\section*{Premises and conventions}

I want the time $T_1$ in which a molecular vibration gives its excess energy to the surrounding liquid, expressed through the fluctuating force along the vibrational coordinate. I derive it once with quantum mechanics and once with classical mechanics, and then compare the results.

The vibration has coordinate $q$, momentum $p$, reduced mass $\mu$ and angular frequency $\omega$. All other degrees of freedom form the bath, with Hamiltonian $H_B$. I write
\begin{equation}
H=H_S+H_B-qF,\qquad H_S=\frac{p^2}{2\mu}+\frac{\mu\omega^2q^2}{2},
\label{eq:H}
\end{equation}
where $F=-\partial V/\partial q$ at $q=0$ is the force derived from the oscillator--bath potential $V$. My premises are these.
\begin{enumerate}
\item[(i)] The oscillator is harmonic and the coupling is linear in $q$. The force $F$ depends on the bath coordinates and has zero thermal mean.
\item[(ii)] At $t=0$ oscillator and bath are uncorrelated. The bath is canonical at temperature $T$, with $\beta=1/k_BT$. The oscillator is in a mixture of its energy eigenstates or, classically, has a uniformly distributed phase.
\item[(iii)] The bath has a continuous spectrum, and the force correlation decays in a time $\tau$. The coupling is weak, with $T_1\gg\tau$ and $T_1\gg1/\omega$. I calculate rates to second order in the coupling and let the level populations obey a master equation with golden-rule rates.
\item[(iv)] The bath is a set of harmonic oscillators and $F$ is linear in their coordinates.
\end{enumerate}
I hold premise (iv) back until the general quantum result is in hand.

Angle brackets around bath quantities denote the canonical average over $H_B$. The force evolves with $H_B$ alone, $F(t)=e^{iH_Bt/\hbar}Fe^{-iH_Bt/\hbar}$, so it is the force on a bond clamped at $q=0$. Its correlation function and spectrum are
\begin{equation}
C(t)=\langle F(t)F(0)\rangle,\qquad S(\nu)=\int_{-\infty}^{\infty}e^{i\nu t}\,C(t)\,dt .
\label{eq:CS}
\end{equation}
All frequencies are angular frequencies, and $T_1$ is the decay time of the energy.

\section*{The golden-rule rates}

Let $|a\rangle$ be the eigenstates of $H_B$, with energies $E_a$ and weights $\rho_a=e^{-\beta E_a}/Z$, where $Z$ is the partition function. I apply the golden rule to the perturbation $-qF$, average over initial bath states and sum over final ones. The rate from oscillator level $n$ to level $m$ is
\begin{equation}
k_{n\to m}=\frac{2\pi}{\hbar}|q_{mn}|^2\sum_{a,b}\rho_a|F_{ba}|^2\,
\delta\bigl(E_b-E_a-(n-m)\hbar\omega\bigr).
\label{eq:golden}
\end{equation}
To recognise the double sum I insert a complete set of bath states in $C(t)$:
\begin{equation}
C(t)=\sum_{a,b}\rho_a|F_{ba}|^2e^{-i(E_b-E_a)t/\hbar}.
\end{equation}
The time integral of each exponential is a delta function, so
\begin{equation}
S(\nu)=2\pi\hbar\sum_{a,b}\rho_a|F_{ba}|^2\,\delta(E_b-E_a-\hbar\nu).
\label{eq:spectral}
\end{equation}
With my sign convention, positive $\nu$ means that the bath gains energy. Comparison with \eqref{eq:golden} gives $k_{n\to m}=|q_{mn}|^2S\bigl((n-m)\omega\bigr)/\hbar^2$.

In terms of ladder operators $q=\sqrt{\hbar/2\mu\omega}\,(A+A^\dagger)$. It connects neighbouring levels, with $|q_{n-1,n}|^2=n\hbar/2\mu\omega$, and its other matrix elements vanish. Hence
\begin{equation}
k_{n\to n-1}=n\,k_{10},\qquad k_{n\to n+1}=(n+1)\,k_{01},
\label{eq:ladder}
\end{equation}
where the rates for $1\to0$ and $0\to1$ are
\begin{equation}
k_{10}=\frac{1}{2\mu\hbar\omega}\int_{-\infty}^{\infty}e^{i\omega t}\langle F(t)F(0)\rangle\,dt
=\frac{S(\omega)}{2\mu\hbar\omega},\qquad
k_{01}=\frac{S(-\omega)}{2\mu\hbar\omega}.
\label{eq:k10}
\end{equation}

To relate the two, I write \eqref{eq:spectral} at $-\omega$ and exchange the labels $a$ and $b$. Since $F$ is Hermitian, $|F_{ab}|=|F_{ba}|$. The sum is then the one for $S(\omega)$ with $\rho_b$ in place of $\rho_a$, and the delta function sets $\rho_b=\rho_ae^{-\beta\hbar\omega}$. This is detailed balance:
\begin{equation}
S(-\omega)=e^{-u}S(\omega),\qquad k_{01}=e^{-u}k_{10},\qquad u\equiv\beta\hbar\omega .
\label{eq:db}
\end{equation}

\section*{From level rates to $T_1$}

With the rates \eqref{eq:ladder}, the populations $P_n$ obey
\begin{equation}
\dot P_n=k_{10}\bigl[(n+1)P_{n+1}-nP_n\bigr]+k_{01}\bigl[nP_{n-1}-(n+1)P_n\bigr].
\end{equation}
I multiply by $n$ and sum over all levels. After a shift of the index, the coefficient of $P_n$ from the first bracket is $(n-1)n-n^2=-n$. From the second it is $(n+1)^2-n(n+1)=n+1$. The mean quantum number $\bar n=\sum_nnP_n$ therefore satisfies a closed equation,
\begin{equation}
\frac{d\bar n}{dt}=-(k_{10}-k_{01})\,\bar n+k_{01}.
\label{eq:mean}
\end{equation}
By \eqref{eq:db}, its stationary value is $k_{01}/(k_{10}-k_{01})=n_B(\omega)$, where $n_B(\nu)=1/(e^{\beta\hbar\nu}-1)$ is the Bose function. The mean energy $\bar E=\hbar\omega(\bar n+\frac12)$ thus approaches its thermal value as a single exponential, whatever the initial populations, at the rate
\begin{equation}
\frac{1}{T_1}=k_{10}-k_{01}=\frac{S(\omega)-S(-\omega)}{2\mu\hbar\omega}.
\label{eq:T1}
\end{equation}

For the comparison with classical mechanics I need a real, even correlation function. Stationarity gives $\langle F(0)F(t)\rangle=C(-t)$, and Hermiticity gives $C(-t)=C(t)^*$. I therefore define the symmetrised function and its cosine transform,
\begin{equation}
C_s(t)=\tfrac12\langle F(t)F(0)+F(0)F(t)\rangle,\qquad
I_s=\int_0^\infty\cos\omega t\;C_s(t)\,dt .
\end{equation}
The Fourier transform of $C_s$ at $\omega$ is $[S(\omega)+S(-\omega)]/2$. Because $C_s$ is even, this also equals $2I_s$, so that $S(\omega)+S(-\omega)=4I_s$. Detailed balance fixes the ratio of the difference to the sum as $(1-e^{-u})/(1+e^{-u})=\tanh(u/2)$. Equation \eqref{eq:T1} becomes
\begin{equation}
\frac{1}{T_1}=\frac{2\tanh(u/2)}{\mu\hbar\omega}\,I_s=\frac{I_s}{Q\,\mu k_BT},
\qquad Q\equiv\frac u2\coth\frac u2 .
\label{eq:quantum}
\end{equation}
This is the quantum formula for any bath that satisfies (i)--(iii).

\section*{The harmonic bath}

I now use premise (iv). The bath modes have coordinates $x_j$, momenta $p_j$, masses $m_j$, frequencies $\omega_j$ and coupling constants $c_j$:
\begin{equation}
H_B=\sum_j\left(\frac{p_j^2}{2m_j}+\frac{m_j\omega_j^2x_j^2}{2}\right),\qquad F=\sum_jc_jx_j .
\end{equation}
I add to \eqref{eq:H} the term $\zeta_0q^2/2$, with $\zeta_0=\sum_jc_j^2/m_j\omega_j^2$. It completes the potential of each mode to the square $\frac12m_j\omega_j^2(x_j-c_jq/m_j\omega_j^2)^2$, so that $H$ is bounded below at any coupling strength. The added term is of second order in the $c_j$. It enters the transition probabilities at fourth order and leaves \eqref{eq:k10} unchanged.

I collect the bath parameters in the spectral density
\begin{equation}
J(\nu)=\frac\pi2\sum_j\frac{c_j^2}{m_j\omega_j}\,\delta(\nu-\omega_j),\qquad\nu>0,
\end{equation}
which in the continuum limit I take to be smooth and positive at $\omega$. Under $H_B$ each mode moves as
\begin{equation}
x_j(t)=x_j(0)\cos\omega_jt+\frac{p_j(0)}{m_j\omega_j}\sin\omega_jt ,
\label{eq:free}
\end{equation}
both as a Heisenberg operator and as a classical variable. Different modes are uncorrelated in the canonical state.

For a quantum mode $\langle x_j^2\rangle=(\hbar/2m_j\omega_j)[2n_B(\omega_j)+1]$ and $\langle p_jx_j\rangle=-i\hbar/2$. I multiply \eqref{eq:free} on the right by $x_j(0)$, average, and sum with weights $c_j^2$. With $2n_B+1=\coth(\beta\hbar\nu/2)$ I get
\begin{equation}
C(t)=\frac\hbar\pi\int_0^\infty J(\nu)\left[\coth\frac{\beta\hbar\nu}{2}\cos\nu t-i\sin\nu t\right]d\nu .
\label{eq:Cq}
\end{equation}
The bracket equals $(n_B+1)e^{-i\nu t}+n_Be^{i\nu t}$. The transform \eqref{eq:CS} at $+\omega$ picks out the first term, and the transform at $-\omega$ picks out the second:
\begin{equation}
S(\omega)=2\hbar J(\omega)[n_B(\omega)+1],\qquad S(-\omega)=2\hbar J(\omega)\,n_B(\omega).
\end{equation}
The rates \eqref{eq:k10} are then
\begin{equation}
k_{10}=\frac{J(\omega)}{\mu\omega}[n_B(\omega)+1],\qquad k_{01}=\frac{J(\omega)}{\mu\omega}\,n_B(\omega),
\label{eq:rates}
\end{equation}
and the Bose function cancels in their difference:
\begin{equation}
\frac1{T_1}=\frac{J(\omega)}{\mu\omega}.
\label{eq:J}
\end{equation}
For a given spectral density this rate contains neither $\hbar$ nor the temperature.

For a classical mode, equipartition gives $\langle x_j^2\rangle_{\rm cl}=k_BT/m_j\omega_j^2$, and $\langle p_jx_j\rangle_{\rm cl}=0$. The classical force correlation of the same bath is
\begin{equation}
C_{\rm cl}(t)=k_BT\,\zeta(t),\qquad
\zeta(t)\equiv\sum_j\frac{c_j^2}{m_j\omega_j^2}\cos\omega_jt
=\frac2\pi\int_0^\infty\frac{J(\nu)}{\nu}\cos\nu t\,d\nu ,
\label{eq:Ccl}
\end{equation}
with $\zeta(0)=\zeta_0$. For positive frequencies $\int_0^\infty\cos\omega t\cos\nu t\,dt=(\pi/2)\,\delta(\nu-\omega)$. I apply this to \eqref{eq:Ccl} and to $C_s$, which is the real part of \eqref{eq:Cq}:
\begin{equation}
I_{\rm cl}\equiv\int_0^\infty\cos\omega t\;C_{\rm cl}(t)\,dt=\frac{k_BTJ(\omega)}{\omega},\qquad
I_s=\frac{\hbar J(\omega)}{2}\coth\frac u2=Q\,I_{\rm cl}.
\label{eq:I}
\end{equation}
Eliminating $J(\omega)$ between \eqref{eq:J} and \eqref{eq:I}, I obtain the Landau--Teller formula,
\begin{equation}
\frac1{T_1}=k_{10}-k_{01}=\frac{1}{\mu k_BT}\int_0^\infty\cos\omega t\;\langle F(t)F(0)\rangle_{\rm cl}\,dt .
\label{eq:LT}
\end{equation}
The left side is the rate of a quantum oscillator in a quantum bath, while the right side contains a classical correlation function. I have made no expansion in $u$. The factor $Q$ in $I_s$ cancels the factor $1/Q$ in \eqref{eq:quantum} at every temperature.

\section*{The classical rate and the equivalence}

I still have to show that a classical oscillator in the classical bath relaxes at the rate \eqref{eq:LT}. The equations of motion of the coupled system are
\begin{equation}
\mu\ddot q=-(\mu\omega^2+\zeta_0)q+\sum_jc_jx_j,\qquad
m_j\ddot x_j=-m_j\omega_j^2x_j+c_jq .
\end{equation}
They are linear, and Hamilton's and Heisenberg's equations have the same form. Each step of their solution therefore holds in both theories.

The solution for $x_j$ is the free motion \eqref{eq:free} plus a driven part, which I integrate by parts:
\begin{equation}
\begin{split}
&\frac{c_j}{m_j\omega_j}\int_0^t\sin\omega_j(t-t')\,q(t')\,dt'\\
&\quad=\frac{c_j}{m_j\omega_j^2}\left[q(t)-q(0)\cos\omega_jt-\int_0^t\cos\omega_j(t-t')\,\dot q(t')\,dt'\right].
\end{split}
\end{equation}
On insertion in the equation for $q$, the terms in $q(t)$ cancel $-\zeta_0q$, and the free motions add up to the clamped-bond force $F(t)$. What remains is a generalised Langevin equation with friction kernel $\zeta(t)$:
\begin{equation}
\mu\ddot q+\mu\omega^2q+\int_0^t\zeta(t-t')\,\dot q(t')\,dt'+\zeta(t)\,q(0)=F(t).
\end{equation}
I take the Laplace transform, $\hat f(s)=\int_0^\infty e^{-st}f(t)\,dt$. The convolution gives $\hat\zeta\,[s\hat q-q(0)]$, and its second part cancels the transform of $\zeta(t)q(0)$. Thus
\begin{equation}
\hat q(s)=\frac{s\,q(0)+p(0)/\mu+\hat F(s)/\mu}{D(s)},\qquad
D(s)=s^2+\omega^2+\frac{s\,\hat\zeta(s)}{\mu}.
\label{eq:D}
\end{equation}
Let $G(t)$ be the inverse transform of $1/D(s)$. Since $D\sim s^2$ at large $s$, it starts with $G(0)=0$ and $\dot G(0)=1$, and
\begin{equation}
q(t)=\dot G(t)\,q(0)+G(t)\,\frac{p(0)}{\mu}+\frac1\mu\int_0^tG(t-t')F(t')\,dt' .
\label{eq:q}
\end{equation}

Next I form the mean of $H_S=\mu(\dot q^2+\omega^2q^2)/2$. By (ii), the initial second moments in both theories are $\langle q^2\rangle=\bar E(0)/\mu\omega^2$, $\langle p^2\rangle=\mu\bar E(0)$ and $\langle qp+pq\rangle=0$. Cross terms between the initial oscillator variables and $F$ vanish, because the two are uncorrelated and $\langle F\rangle=0$. The result is
\begin{equation}
\bar E(t)=R(t)\,\bar E(0)+E_F(t),\qquad
R(t)=\frac12\left[\omega^2G^2+2\dot G^2+\frac{\ddot G^2}{\omega^2}\right].
\label{eq:R}
\end{equation}
Here $E_F(t)$ is the mean energy carried by the last term of \eqref{eq:q}. It depends on the statistics of the bath but is independent of how the oscillator was prepared. The energy difference between two preparations therefore decays as $R(t)$. This function is fixed by $\mu$, $\omega$ and $J$, and it is the same in classical and quantum mechanics at any coupling strength.

To extract the rate at weak coupling, I assume that $\hat\zeta$ is analytic near $\pm i\omega$ and that any other contribution to $G$ decays faster than that of the two zeros of $D$ near these points. Putting $s=i\omega+\Delta$ and keeping second order in the $c_j$ gives $2i\omega\Delta+i\omega\hat\zeta(i\omega)/\mu=0$, so $\Delta=-\hat\zeta(i\omega)/2\mu$. The two zeros lie at $s=-\gamma/2\pm i\Omega$, with
\begin{equation}
\gamma=\frac{\mathrm{Re}\,\hat\zeta(i\omega)}{\mu}=\frac1\mu\int_0^\infty\cos\omega t\;\zeta(t)\,dt,\qquad
\Omega=\omega-\frac{\mathrm{Im}\,\hat\zeta(i\omega)}{2\mu}.
\end{equation}
To leading order the residues of $1/D$ are $\pm1/2i\omega$, so $G=e^{-\gamma t/2}\sin(\Omega t)/\omega$. At the same order in the amplitudes, the squared sines and cosines in \eqref{eq:R} add up to a constant and $R=e^{-\gamma t}$. With $\zeta=C_{\rm cl}/k_BT$ from \eqref{eq:Ccl}, I find
\begin{equation}
\left(\frac1{T_1}\right)_{\rm classical}=\gamma=\frac{I_{\rm cl}}{\mu k_BT}
=\left(\frac1{T_1}\right)_{\rm quantum}.
\label{eq:BB}
\end{equation}
This is the Bader--Berne equivalence. The rate formula rests on premises (i)--(iv) and the stated assumption on the zeros of $D$. The equality of the classical and quantum functions $R(t)$ follows from (i), (ii) and (iv), without (iii).

\section*{Mixed prescriptions}

The cancellation of $Q$ requires that the formula and the correlation function belong to the same mechanics. If I put the symmetrised quantum correlation into the classical formula \eqref{eq:BB}, equation \eqref{eq:I} gives
\begin{equation}
\frac{I_s}{\mu k_BT}=\frac{Q}{T_1}=\frac{\beta\hbar\omega}{2}\coth\frac{\beta\hbar\omega}{2}\;\frac1{T_1}.
\label{eq:over}
\end{equation}
If I put the classical correlation into the quantum formula \eqref{eq:quantum}, I get
\begin{equation}
\frac{I_{\rm cl}}{Q\,\mu k_BT}=\frac{1}{Q\,T_1}.
\label{eq:under}
\end{equation}
Since $\tanh y<y$ for $y>0$, the factor $Q$ exceeds one. The first prescription overestimates the rate by $Q$, and the second underestimates it by the same factor. For small $u$, $Q=1+u^2/12+\dots$, and for large $u$ it grows as $u/2$.

The two mixed prescriptions meet the true rate only as $u\to0$, and they depart from it on opposite sides as $u$ grows. In the figure I plot their rates in units of $1/T_1$, which are $Q$ and $1/Q$ and depend on $u$ alone, together with the constant value of one that either consistent calculation gives. At $u=1$ the mixed rates are off by a factor of only 1.08, but at $u=6$ the factor has reached 3.01.

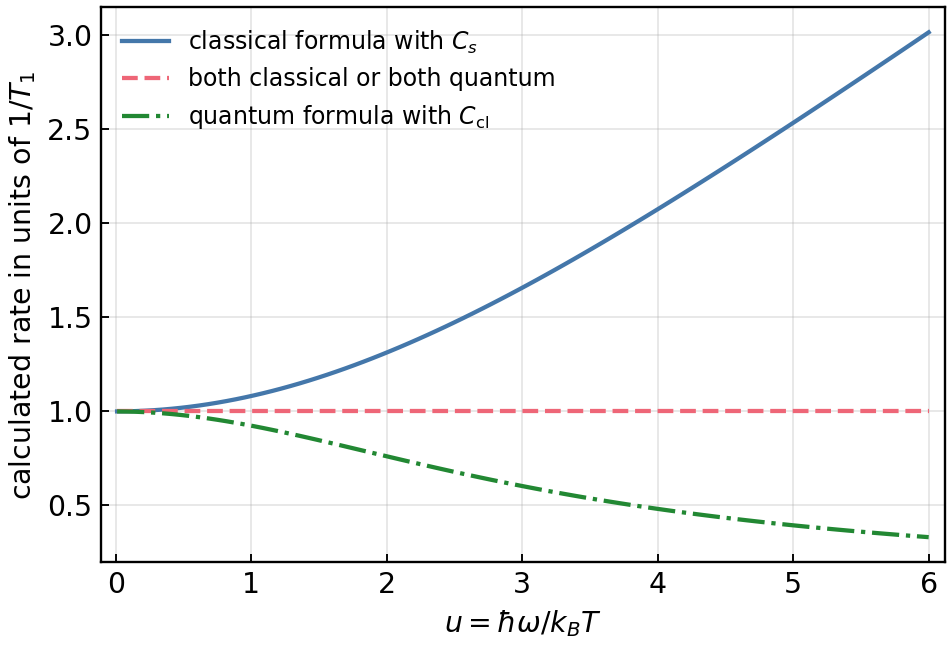

The individual level rates do contain $\hbar$. From \eqref{eq:rates} and \eqref{eq:J},
\begin{equation}
k_{10}=\frac{1}{(1-e^{-u})\,T_1},\qquad k_{01}=\frac{1}{(e^{u}-1)\,T_1}.
\label{eq:levels}
\end{equation}
Inserting the even function $C_{\rm cl}$ directly in \eqref{eq:k10} would instead make both rates equal to $I_{\rm cl}/\mu\hbar\omega=1/uT_1$, in violation of \eqref{eq:db}. To recover $k_{10}$ from that value I have to multiply it by $u/(1-e^{-u})$.

\section*{Numerical illustration: a model of Br$_2$ in liquid CO$_2$}

I represent Br$_2$ by a harmonic oscillator with a fixed axis, and liquid CO$_2$ by a harmonic bath at $T=280$~K. The atomic mass is 79.9~amu, so $\mu=39.95$~amu. I assume a vibrational wavenumber of 320~cm$^{-1}$, which gives $\omega=60.3$~ps$^{-1}$. For the classical force correlation I assume
\begin{equation}
C_{\rm cl}(t)=F_0^2\left(1+\frac{|t|}{\tau}\right)e^{-|t|/\tau},
\end{equation}
with an assumed root-mean-square force $F_0=0.1$~eV/\AA{} and an assumed time $\tau=0.1$~ps. All results below belong to this model.

The kernel has $\zeta_0=F_0^2/k_BT=6.64$~N/m. Its Laplace transform, and the real part of that transform on the imaginary axis, are
\begin{equation}
\hat\zeta(s)=\zeta_0\,\frac{s+2/\tau}{(s+1/\tau)^2},\qquad
\mathrm{Re}\,\hat\zeta(i\nu)=\frac{J(\nu)}{\nu}=\frac{2\zeta_0\tau}{(1+\nu^2\tau^2)^2}.
\label{eq:model}
\end{equation}
This $J$ is positive at every positive frequency, so a harmonic bath with the assumed correlation exists. The Landau--Teller formula \eqref{eq:LT} becomes
\begin{equation}
\frac1{T_1}=\frac{2F_0^2\tau}{\mu k_BT\,(1+\omega^2\tau^2)^2}.
\end{equation}
With $\omega\tau=6.03$ I obtain $T_1=69.6$~ps. This is 696 times $\tau$, and $\tau$ is longer than $1/\omega$, so both inequalities in (iii) are met.

At this temperature $u=1.64$, $n_B(\omega)=0.239$ and $Q=1.22$. Equation \eqref{eq:levels} gives $k_{10}=17.80$~ns$^{-1}$ and $k_{01}=3.44$~ns$^{-1}$, whose difference is $1/T_1=14.36$~ns$^{-1}$. The four combinations of formula and correlation function give these times:
\begin{center}
\begin{tabular}{lllc}
Formula & Force correlation & Equation & Time (ps)\\
\hline
classical & classical & \eqref{eq:BB} & 69.6\\
quantum & quantum, symmetrised & \eqref{eq:quantum} & 69.6\\
classical & quantum, symmetrised & \eqref{eq:over} & 57.3\\
quantum & classical & \eqref{eq:under} & 84.6
\end{tabular}
\end{center}

Finally I check the weak-coupling step by locating the zeros of $D$ without expanding. With $z=s/\omega$, $r=1/\omega\tau=0.166$ and the coupling parameter $\epsilon=\zeta_0/\mu\omega^2=0.0275$, equations \eqref{eq:D} and \eqref{eq:model} turn $D=0$ into
\begin{equation}
z^4+2rz^3+(1+r^2+\epsilon)z^2+2r(1+\epsilon)z+r^2=0 .
\end{equation}
I factor the quartic numerically into two real quadratics. One has two real negative roots, with decay times of 0.12~ps and 0.086~ps. The other has the complex pair $s=-\gamma/2\pm i\Omega$, which oscillates at a wavenumber of 324~cm$^{-1}$ and has an energy decay time $1/\gamma=73.5$~ps. The real roots thus die out first, as I assumed. The decay time of the pair exceeds the Landau--Teller value by 5.6 per cent, and with $F_0$ ten times smaller the excess falls to 0.056 per cent. By \eqref{eq:R}, this correction is the same for the classical and the quantum model.